Dear colleague,

The margin for gain error in your etch controller, the smallest singular value of the model gain, is derived on the premise that each reading responds in full to the recipe of its own run. If a fraction θ of the response comes one run late, the guarantee that covers every weight and every gain matrix shrinks by the fraction θ/2 to first order. Whether a real error of that reduced size can destabilise a given two-coil tool depends on the ratio of its singular values. I derive these statements below and evaluate them for a model of your etcher.

Let uₖ be the recipe of run k (inner and outer coil powers, measured from a reference setting) and yₖ the reading (centre and edge etch rates). The model gain G is a real invertible n × n matrix, with n = 2 for your tool. Its largest singular value is σ₁ and its smallest σₙ. Vector lengths are Euclidean, with all powers in one unit and all rates in one unit, and ‖·‖ is the spectral norm. I take a linear plant with a constant offset c and a constant real gain error E:

yₖ = c + (G + E)uₖ.   (1)

Additive noise would be a forcing term that leaves the characteristic equations unchanged, so I omit it. The controller estimates the offset by an exponentially weighted moving average (EWMA) aₖ, with one weight 0 < λ ≤ 1 for all channels. It inverts the model to aim at the target y*, with no limits on the powers:

aₖ = (1 − λ)aₖ₋₁ + λ(yₖ − Guₖ),   uₖ₊₁ = G⁻¹(y* − aₖ).   (2)

I call the loop stable if the difference bₖ between any two solutions for aₖ decays to zero. The margin μ is the smallest ‖E‖ among the real errors for which the loop is not stable.

By (1), the residual that the controller averages is

yₖ − Guₖ = c + Euₖ.   (3)

Insert uₖ = G⁻¹(y* − aₖ₋₁), subtract two solutions and write Δ = EG⁻¹. With I the unit matrix,

bₖ = [(1 − λ)I − λΔ]bₖ₋₁.   (4)

Since ‖Δ‖ ≤ ‖E‖/σₙ, each run multiplies the length of b by at most 1 − λ + λ‖E‖/σₙ. This factor is below 1 for every weight if

‖E‖ < σₙ.   (5)

The bound cannot be raised. Let v and w be unit singular vectors with Gv = σₙw and Gᵀw = σₙv, and take, for a real number δ,

E = δσₙwvᵀ.   (6)

This error has norm |δ|σₙ and gives Δ = δwwᵀ, which has the eigenvalue δ. At δ = −1 we have wᵀ(G + E) = 0. The combination wᵀy of the rates then responds to no recipe, so the plant is uncontrollable, and (4) leaves b = w unchanged. Hence μ = σₙ for the undelayed loop.

The absence of delay entered at (3). The term Guₖ that the controller subtracts cancels the corresponding term in the reading because both contain the same recipe. To drop the premise I keep the controller (2) and replace (1) by

yₖ = c + (G + E)[(1 − θ)uₖ + θuₖ₋₁],   0 < θ ≤ 1,   (7)

with the same θ in all channels. A small θ models a chamber that carries part of the previous setting into the next run. The value θ = 1 models a reading that arrives one whole run late and is entered into (2) as though it were current. The residual becomes

yₖ − Guₖ = c + Euₖ − θ(G + E)(uₖ − uₖ₋₁).

The last term survives at E = 0: the controller now mistakes part of each of its own moves for a change of offset. In place of (4) we get

bₖ = bₖ₋₁ − λ(I + Δ)[(1 − θ)bₖ₋₁ + θbₖ₋₂].

Try bₖ proportional to zᵏ and bring Δ to triangular form. The characteristic determinant splits into one quadratic for each eigenvalue δ of Δ,

P(z) = z(z − 1) + λ(1 + δ)m(z),   m(z) = (1 − θ)z + θ.   (8)

The loop is stable if and only if all roots of these quadratics lie inside the unit circle. The eigenvalues obey |δ| ≤ ‖E‖/σₙ and may be real or complex.

Take real δ first. By Jury's criterion, a real quadratic with leading coefficient 1 has both roots inside the unit circle if and only if P(1) > 0, P(−1) > 0 and P(0) < 1. Here

P(1) = λ(1 + δ),   P(−1) = 2 − λ(1 + δ)(1 − 2θ),   P(0) = λθ(1 + δ).

For |δ| < 1 the first two conditions are met, and the third requires δ < 1/(λθ) − 1. The smallest modulus of a real eigenvalue that spoils stability is therefore

s = min(1, 1/(λθ) − 1).   (9)

At λ = θ = 1 even the loop with E = 0 fails to be stable. From here on I take λθ < 1, so that δ = 0 is stable.

Now allow complex δ. The roots move continuously with δ, so they stay inside the circle for |δ| < r, where r is the smallest |δ| that puts a root on it. Set z = exp(iω) in P(z) = 0 and solve:

δ = −1 − z(z − 1)/[λm(z)].   (10)

With x = 1 − cos ω, which runs from 0 to 2, and q = 2θ(1 − θ), we have |z − 1|² = 2x and |m|² = 1 − qx. The real part of z(z − 1) times the complex conjugate of m is −(1 + 2θ)x + 2θx². Together these give

|δ|² = 1 + 2x[1 − λ(1 + 2θ) + 2λθx]/[λ²(1 − qx)].   (11)

At x = 0 this equals 1, the point δ = −1 met above. The bracket in the numerator increases with x, so |δ| dips below 1 if and only if that bracket is negative at x = 0. Thus r = 1, and the margin σₙ survives unchanged, for

λ ≤ 1/(1 + 2θ).   (12)

For larger weights the bracket vanishes at x₀ = 1 − (1 − λ)/(2λθ), which lies in 0 < x₀ ≤ 1, and (11) reads

1 − |δ|² = (4θ/λ) x(x₀ − x)/(1 − qx).

The maximum between 0 and x₀ lies where qx² − 2x + x₀ = 0. At that point x₀ − x = x(1 − qx), so that

r² = 1 − 4θx₁²/λ,   x₁ = x₀/[1 + √(1 − qx₀)].   (13)

The guarantee that replaces (5), for any n, is

‖E‖ < rσₙ.   (14)

Condition (5) covered every weight, so we need the weight with the smallest r. At fixed x, (11) depends on λ through 1/λ² − (1 + 2θ − 2θx)/λ. The derivative of this with respect to 1/λ is 2/λ − 1 − 2θ + 2θx, which is not negative for θ ≤ 1/2. In that range the worst weight is λ = 1, where x₀ = 1 and

r = √(1 − 4θ/[1 + √(1 − q)]²) = 1 − θ/2 − 5θ²/8 + O(θ³).   (15)

The term −θ/2 is the first correction. As θ tends to zero, x₁ tends to 1/2 and ω to π/3, so the disturbance that sets this limit is an oscillation with a period of six runs.

It remains to ask whether a real matrix E can supply the critical eigenvalue. For θ ≤ 1/2, (9) gives s = 1, so any critical δ of modulus below 1 is non-real. For n = 2 a non-real eigenvalue comes with its conjugate, and the pair satisfies

|δ|² = det E/det G ≤ ‖E‖²/(σ₁σ₂).

Instability through such a pair needs ‖E‖ ≥ r√(σ₁σ₂). Instability through a real eigenvalue needs ‖E‖ ≥ sσ₂, and the error (6), with δ = −1 or δ = 1/(λθ) − 1, attains that value. For a second upper bound, take the critical δ from (10) and let Δ have the rows (Re δ, −Im δ) and (Im δ, Re δ). This Δ is r times a rotation and has δ as an eigenvalue, and the real error E = ΔG has norm rσ₁. Hence

min(sσ₂, r√(σ₁σ₂)) ≤ μ ≤ min(sσ₂, rσ₁).   (16)

Write κ = σ₁/σ₂. For κ = 1 the two bounds meet at μ = rσ₂, because r ≤ s, and the whole correction (15) is a loss of margin. They also meet when κ is large enough:

μ = sσ₂   if κr² ≥ s².   (17)

For any κ > 1 this condition holds with s = 1 at sufficiently small θ. At weights above 1/(1 + 2θ) the guarantee (14) then shrinks while the margin stays at σ₂, since a real error of smaller norm can neither produce a real eigenvalue of modulus 1 nor a complex pair of modulus r.

A whole run of delay does reduce the margin of such a tool at weights above 1/2. At θ = 1 we have q = 0, and for λ > 1/3, (13) becomes

r² = 1 − (3λ − 1)²/(4λ³) = [(1 − λ)/λ]² [1 − 1/(4λ)].

Between λ = 1/3 and λ = 1/2, s equals 1 and r² falls monotonically from 1 to 1/2. Above λ = 1/2, s equals (1 − λ)/λ and r²/s² = 1 − 1/(4λ) exceeds 1/2. So (17) applies at every weight below 1 if κ ≥ 2, and

μ = σ₂ min(1, (1 − λ)/λ)   for θ = 1, κ ≥ 2.   (18)

For the sizes I assume a model etcher, and the figures that follow belong to this model. Its inner coil has gains of 6 nm/(s kW) on the centre rate and 2 nm/(s kW) on the edge rate. Its outer coil has 3 nm/(s kW) on the centre and 5 nm/(s kW) on the edge. Then σ₁ = 8.07 nm/(s kW), σ₂ = 2.97 nm/(s kW) and κ = 2.72. The weak input direction v = (0.668, −0.744) shifts power from the outer coil to the inner one, and its response w = (0.598, −0.801) raises the centre rate against the edge rate.

Without delay the margin is σ₂. The error (6) with δ = −1 has that norm and makes the plant uncontrollable. It lowers the inner-to-centre and outer-to-edge gains by 20% and 35%. It raises the outer-to-centre and inner-to-edge gains by 44% and 80%.

Now assume a late fraction θ = 0.2. By (12), weights up to 0.714 keep the full guarantee. At a weight of 0.8, (13) lowers it by 1.9%. At λ = 1 the first correction in (15) lowers it by 10%, the first two together by 12.5%, and the closed form by 12.8%. The guarantee for every weight is thus ‖E‖ < 2.59 nm/(s kW).

A second model tool with uncoupled coils and G = σ₂I would lose that much margin. An error of norm 2.59 nm/(s kW), with eigenvalues δ = −0.215 ± 0.845i, would sustain an oscillation with a period of 5.70 runs at λ = 1. Our coupled tool has κr² = 2.06 at λ = 1, which exceeds 1, so by (17) its margin remains σ₂ at every weight. In (15) both θ and q increase up to θ = 1/2, so r decreases there. The margin is therefore unchanged at least until κr² has fallen to 1, which happens at θ = 0.461.

Compared with the uncoupled tool, whose margin rσ₂ falls from the start and faster than the first-order estimate (1 − θ/2)σ₂, our coupled tool tolerates a sizeable late fraction without loss. The figure shows both against θ at λ = 1 and σ₂ = 2.97 nm/(s kW), with the coupled tool (κ = 2.72) represented by the two bounds (16). These coincide except in a narrow range that begins at θ = 0.461, and beyond that range the margins of both tools fall to zero as θ approaches 1.

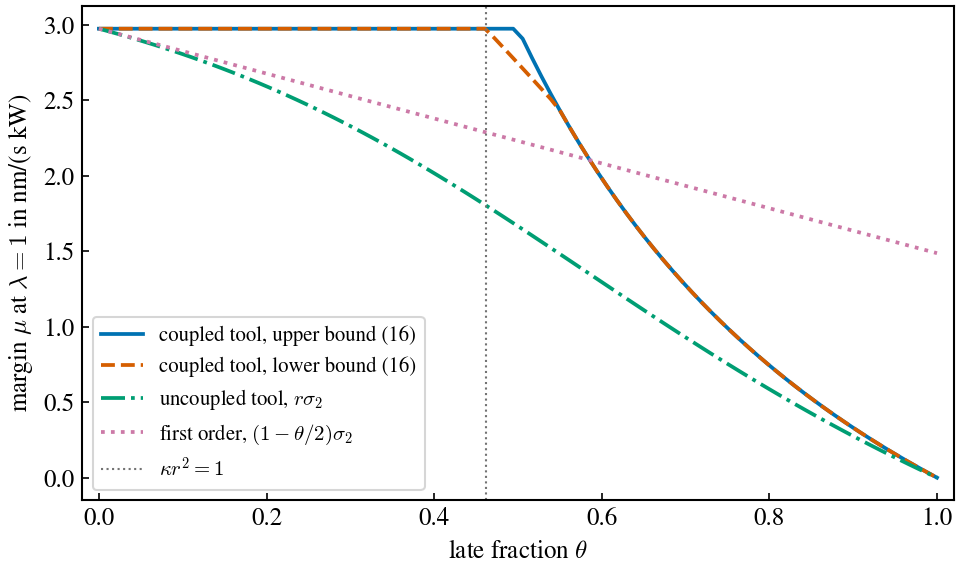

With the reading one whole run late, (18) applies, since κ exceeds 2. At the weight 0.8 the margin is 0.743 nm/(s kW), a loss of 75%, and the general guarantee (14) gives 0.616 nm/(s kW). One critical error is (6) with δ = 0.25, opposite in sign to the error (6) with δ = −1. It raises the inner-to-centre and outer-to-edge gains by 5.0% and 8.9%, and lowers the outer-to-centre and inner-to-edge gains by 11% and 20%. The gain matrix stays invertible, but (8) becomes z² − z + 1 = 0, and the centre and edge rates swing against each other, undamped, with a period of six runs.

You can recover the full margin in two ways. One is to lower the weight, to 1/(1 + 2θ) for any G, or to 1/2 for our coupled tool with a whole run of delay. The other, if you know θ, is to restore the cancellation in (3) by subtracting G[(1 − θ)uₖ + θuₖ₋₁] in the residual of (2). For θ = 1 this means pairing each reading with the recipe that produced it. The difference of two solutions then obeys

bₖ = (1 − λ)bₖ₋₁ − λΔ[(1 − θ)bₖ₋₁ + θbₖ₋₂].

The length of bₖ is at most 1 − λ + λ‖E‖/σₙ times the larger of the two preceding lengths, so it decays under (5), while the error (6) with δ = −1 still leaves b = w unchanged. With this residual the margin is σₙ for every 0 < λ ≤ 1 and every 0 ≤ θ ≤ 1.